## Appendix: Damping in the Kurosawa factorisation

### The undamped result and its assumption

Fields vary as $e^{-i\omega t}$, and $\varepsilon$ is the relative permittivity. A cubic insulator with $N$ polar modes of one symmetry is described by uncoupled oscillators with transverse frequencies $\omega_{T1}<\dots<\omega_{TN}$, positive strengths $\Delta\varepsilon_j$ and a constant electronic part $\varepsilon_\infty>0$. Without damping,

$$\varepsilon^{(0)}(\omega)=\varepsilon_\infty+\sum_{j=1}^{N}\frac{S_j}{\omega_{Tj}^2-\omega^2},\qquad S_j=\Delta\varepsilon_j\,\omega_{Tj}^2 .$$

This is a real rational function of $u=\omega^2$, and its derivative $\sum_j S_j/(\omega_{Tj}^2-u)^2$ is positive. Between neighbouring poles it rises from $-\infty$ to $+\infty$, and above the last pole it rises from $-\infty$ to $\varepsilon_\infty$. Each of these $N$ intervals therefore holds one zero $\omega_{Lj}^2$, and below the first pole $\varepsilon^{(0)}$ is positive. Hence $\omega_{T1}<\omega_{L1}<\omega_{T2}<\dots<\omega_{LN}$. The zeros, the poles and the limit $\varepsilon_\infty$ at large $\omega$ fix the function:

$$\varepsilon^{(0)}(\omega)=\varepsilon_\infty\prod_{j}\frac{\omega_{Lj}^2-\omega^2}{\omega_{Tj}^2-\omega^2},\qquad \frac{\varepsilon(0)}{\varepsilon_\infty}=\prod_j\frac{\omega_{Lj}^2}{\omega_{Tj}^2}.$$

The first equation is the Kurosawa factorisation, the second the Cochran–Cowley product relation. Comparing residues at $\omega^2=\omega_{Tj}^2$ gives

$$\Delta\varepsilon_j=\varepsilon_\infty\,\frac{\omega_{Lj}^2-\omega_{Tj}^2}{\omega_{Tj}^2}\prod_{k\ne j}\frac{\omega_{Lk}^2-\omega_{Tj}^2}{\omega_{Tk}^2-\omega_{Tj}^2}.$$

The absence of damping enters at the step "real function of $\omega^2$". It puts every zero on the real frequency axis.

### The factorisation with damping

Let each oscillator have a constant damping rate $\gamma_j>0$:

$$\varepsilon(\omega)=\varepsilon_\infty+\sum_j\frac{S_j}{\omega_{Tj}^2-\omega^2-i\gamma_j\omega}.$$

Over a common denominator the numerator is a polynomial of degree $2N$ in $\omega$. Since $\varepsilon(-\omega^*)=\varepsilon(\omega)^*$, a zero $z$ is accompanied by a zero $-z^*$. Let the damping be small enough that the zeros stay close to $\pm\omega_{Lj}$. They then form $N$ pairs $z_j,\,-z_j^*$, and with $\Gamma_j=-2\,\mathrm{Im}\,z_j$,

$$\varepsilon(\omega)=\varepsilon_\infty\prod_j\frac{|z_j|^2-\omega^2-i\Gamma_j\omega}{\omega_{Tj}^2-\omega^2-i\gamma_j\omega}.$$

Two relations follow without further expansion. At $\omega=0$ the oscillator sum does not contain $\gamma_j$, so $\prod_j|z_j|^2=\prod_j\omega_{Lj}^2$. The product relation thus survives damping if the squared moduli of the complex zeros replace $\omega_{Lj}^2$. At large $\omega$ the oscillator sum has no term in $1/\omega$, whereas the product has the term $i\varepsilon_\infty\sum_j(\Gamma_j-\gamma_j)/\omega$. Therefore $\sum_j\Gamma_j=\sum_j\gamma_j$.

### First correction: the longitudinal widths

The individual $\Gamma_j$ follow from an expansion to first order in the damping rates. Write $D_{jk}=\omega_{Tk}^2-\omega_{Lj}^2$ and $z_j=\omega_{Lj}+\delta_j$. The condition $\varepsilon(z_j)=0$ becomes

$$2\omega_{Lj}\,\delta_j\sum_k\frac{S_k}{D_{jk}^2}+i\omega_{Lj}\sum_k\frac{S_k\gamma_k}{D_{jk}^2}=0 .$$

Hence $\delta_j=-i\Gamma_j/2$ with

$$\Gamma_j=\sum_k w_{jk}\gamma_k,\qquad w_{jk}=\frac{S_k/D_{jk}^2}{\sum_l S_l/D_{jl}^2}.$$

The weights are positive and add up to 1 over $k$, so each longitudinal width is an average of the transverse damping rates. To this order $|z_j|^2=\omega_{Lj}^2$, and the corrected factorisation is

$$\varepsilon(\omega)\simeq\varepsilon_\infty\prod_j\frac{\omega_{Lj}^2-\omega^2-i\Gamma_j\omega}{\omega_{Tj}^2-\omega^2-i\gamma_j\omega}.$$

If all $\gamma_k$ are equal, every $\Gamma_j$ equals their common value. If they differ, $\Gamma_j$ need not equal $\gamma_j$.

### Correction to the product relation at real crossings

Suppose that $\omega_{Lj}$ is replaced by the real frequency $\omega_{\times j}$ near it at which $\mathrm{Re}\,\varepsilon$ rises through zero, while the $\omega_{Tj}$ remain the oscillator parameters. To second order in the damping rates,

$$\mathrm{Re}\,\varepsilon(\omega)\simeq\varepsilon^{(0)}(\omega)-\omega^2\sum_k\frac{S_k\gamma_k^2}{(\omega_{Tk}^2-\omega^2)^3}.$$

Expanding $\varepsilon^{(0)}$ about its zero in the variable $\omega^2$ gives

$$\frac{\omega_{\times j}^2-\omega_{Lj}^2}{\omega_{Lj}^2}\simeq c_j,\qquad c_j=\frac{\sum_k S_k\gamma_k^2/D_{jk}^3}{\sum_k S_k/D_{jk}^2},$$

and therefore

$$\prod_j\frac{\omega_{\times j}^2}{\omega_{Tj}^2}\simeq\frac{\varepsilon(0)}{\varepsilon_\infty}\Big(1+\sum_j c_j\Big).$$

The first correction to the product relation in this reading is of second order in the damping. A transverse mode below $\omega_{Lj}$ contributes negatively to $c_j$, and one above contributes positively.

### Size for four F$_{1u}$ modes

The model system is a crystalline gate oxide of spinel type with four F$_{1u}$ modes, as in MgAl$_2$O$_4$. Its parameters are assumed: $\varepsilon_\infty$ = 3, and the values of $\omega_{Tj}$, $\omega_{Lj}$ and $\gamma_j$ in the table. The results belong to this model. Frequencies and widths are given as wavenumbers, that is, divided by $2\pi c$, in cm$^{-1}$. The columns $\Delta\varepsilon_j$ and $\Gamma_j$ are computed from the formulas above.

| $j$ | $\omega_{Tj}$ | $\omega_{Lj}$ | $\gamma_j$ | $\Delta\varepsilon_j$ | $\Gamma_j$ |
|---|---|---|---|---|---|
| 1 | 300 | 315 | 4 | 1.18 | 4.34 |
| 2 | 420 | 440 | 8 | 1.45 | 8.79 |
| 3 | 500 | 620 | 12 | 2.68 | 17.7 |
| 4 | 680 | 860 | 24 | 0.605 | 17.1 |

The largest changes concern the upper two modes. Relative to $\gamma_3$, the width $\Gamma_3$ is larger by 47.8 %; relative to $\gamma_4$, the width $\Gamma_4$ is smaller by 28.6 %. The weights explain the first change: $w_{33}$ = 0.411 and $w_{34}$ = 0.509, so the third longitudinal mode takes more weight from the fourth transverse mode than from the third. Assigning $\gamma_j$ to both factors of each pair would miss this mixing. The complex zeros of the full damped permittivity give widths that agree with the first-order $\Gamma_j$ within 1 %.

The plot below shows the loss function $-\mathrm{Im}(1/\varepsilon)$ around the third longitudinal mode at 620 cm$^{-1}$, with the parameters of the table, from the full oscillator sum and from the factorised form with either $\Gamma_j$ or $\gamma_j$ in the numerator. With $\Gamma_j$ the factorised form coincides with the full result on the scale of the plot, whereas with $\gamma_j$ the peak is too high and too narrow.

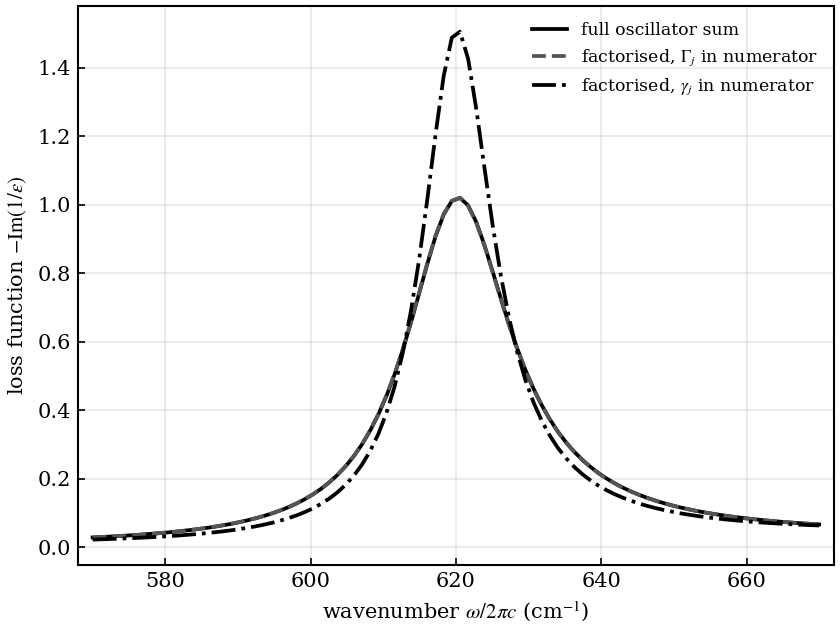

The static permittivity is $\varepsilon(0)$ = 8.927, with or without damping. For the real crossings, the four corrections $c_j$ are −0.159 %, −0.246 %, 0.330 % and −0.113 %. The third is positive and the others are negative, so they partly cancel in the sum, −0.187 %. Solving $\mathrm{Re}\,\varepsilon=0$ with the full damped permittivity changes the product by −0.194 %, and the product relation then returns 8.910 in place of $\varepsilon(0)$.

In this model, dropping the assumption of zero damping thus alters the longitudinal widths by tens of per cent relative to their transverse partners in the upper two modes, but the static product by less than 1 %.